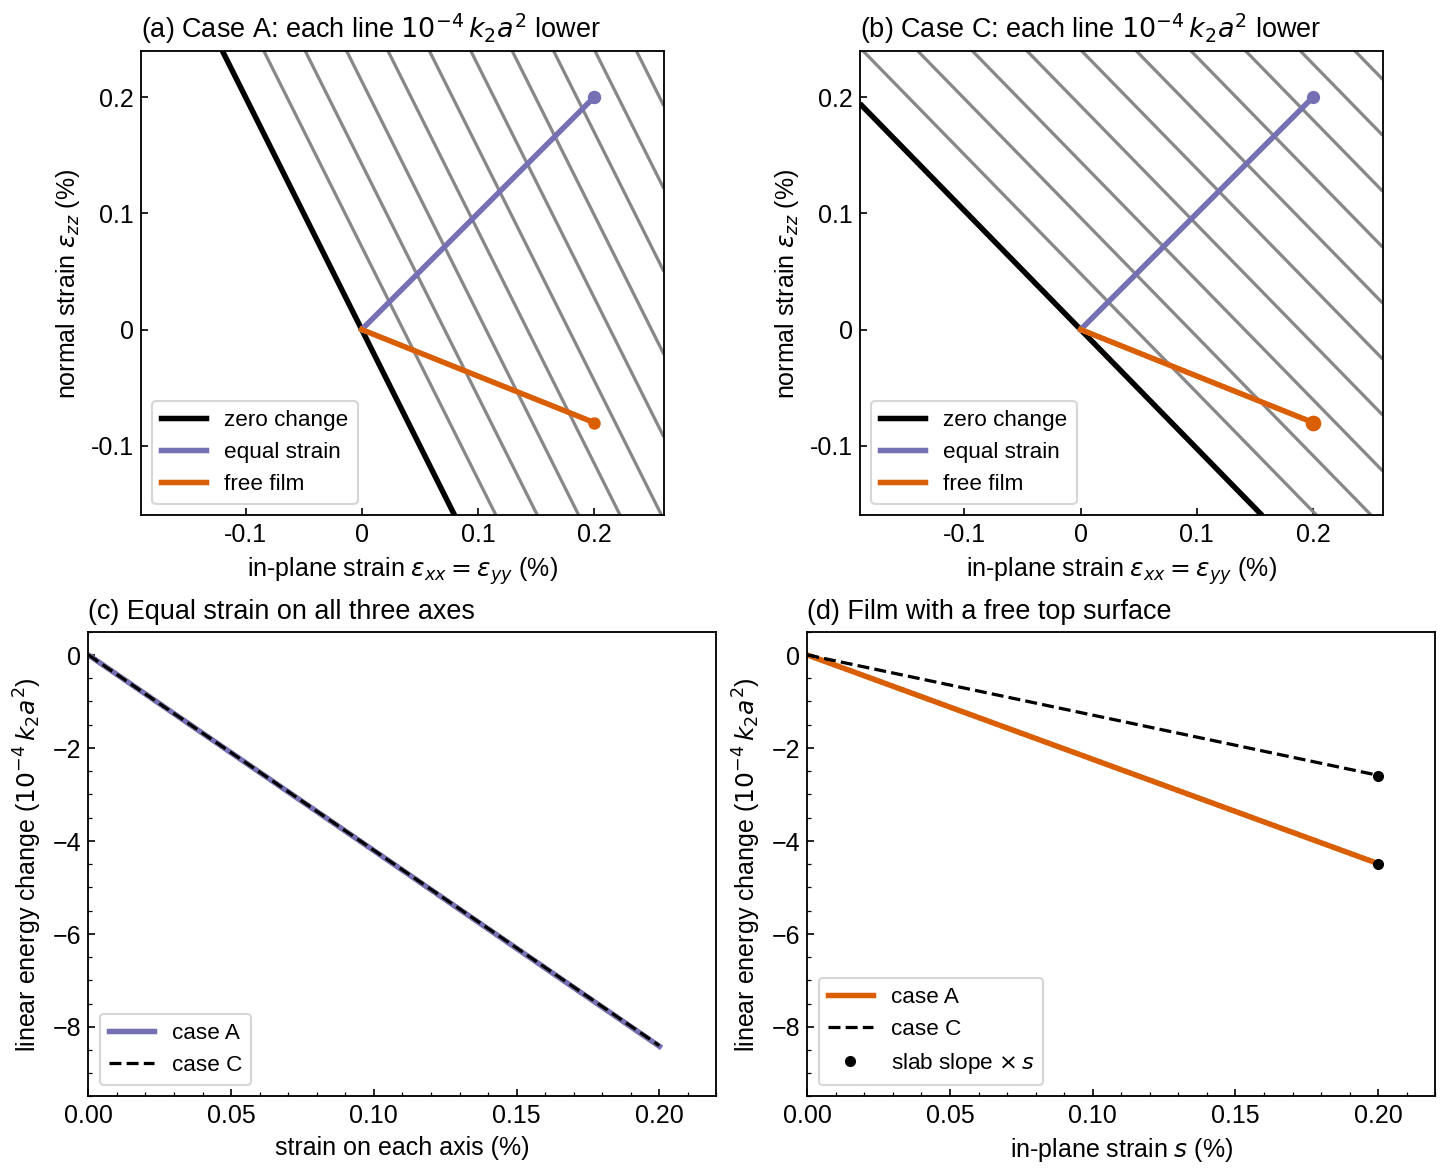

Two vacancies in the same ball-and-spring cubic lattice. In A the vacancy pushes its neighbours apart equally along all axes; in C it pushes harder along $z$. Their lines coincide in (c) and separate in (d). Why does only the film tell them apart?

Count the grey lines crossed by the purple path in (a), then in (b). Same number. Now count along the orange path: C loses out.

So this is what $\Delta E=-\sum_{ij}P_{ij}\varepsilon_{ij}$ looks like. The elastic dipole $P_{ij}$ sets the tilt and spacing of the lines, the way the crystal is held sets the direction of the path, and the sum counts crossings. The purple path has all three strains imposed; on the orange one only the in-plane strain is, and the host's elasticity chooses the thinning.

If that's right, (b) and (c) should predict C's film result without using (d).

- Tilt: the black line in (b) leaves the frame near $(0.155,-0.16)$, so $2P_{xx}/P_{zz}\approx0.16/0.155=1.03$.
- Spacing: (c) drops by about $8.4\times10^{-4}$ at 0.2% strain, so $2P_{xx}+P_{zz}\approx0.42$, in units of $k_2a^2$ (diagonal spring constant, lattice spacing).

Together: $P_{zz}\approx0.42/2.03=0.207$ and $2P_{xx}\approx0.213$. The free film thins by $0.4s$ at in-plane strain $s$, so

$$\Delta E\approx-0.002\,(0.213-0.4\times0.207)=-2.6\times10^{-4}.$$

Checked against the dashed line's end in (d): it fits. The black dot there matters more, since its slope comes from relaxed slabs with real free surfaces.

The picture gives one more thing. Thinning is $\varepsilon_{zz}=-2rs$ with $r=C_{12}/C_{11}$, here 0.2. Raise $r$ and the orange path swings down towards the black line. In (a) it would get there only at $r=1$, where a cubic crystal loses stability. In (b), with the dipole kept fixed, $r\approx0.52$ is enough. Beyond that, stretching a perfectly stable film would make this vacancy *more* expensive, to first order, even though it pushes outward along every axis.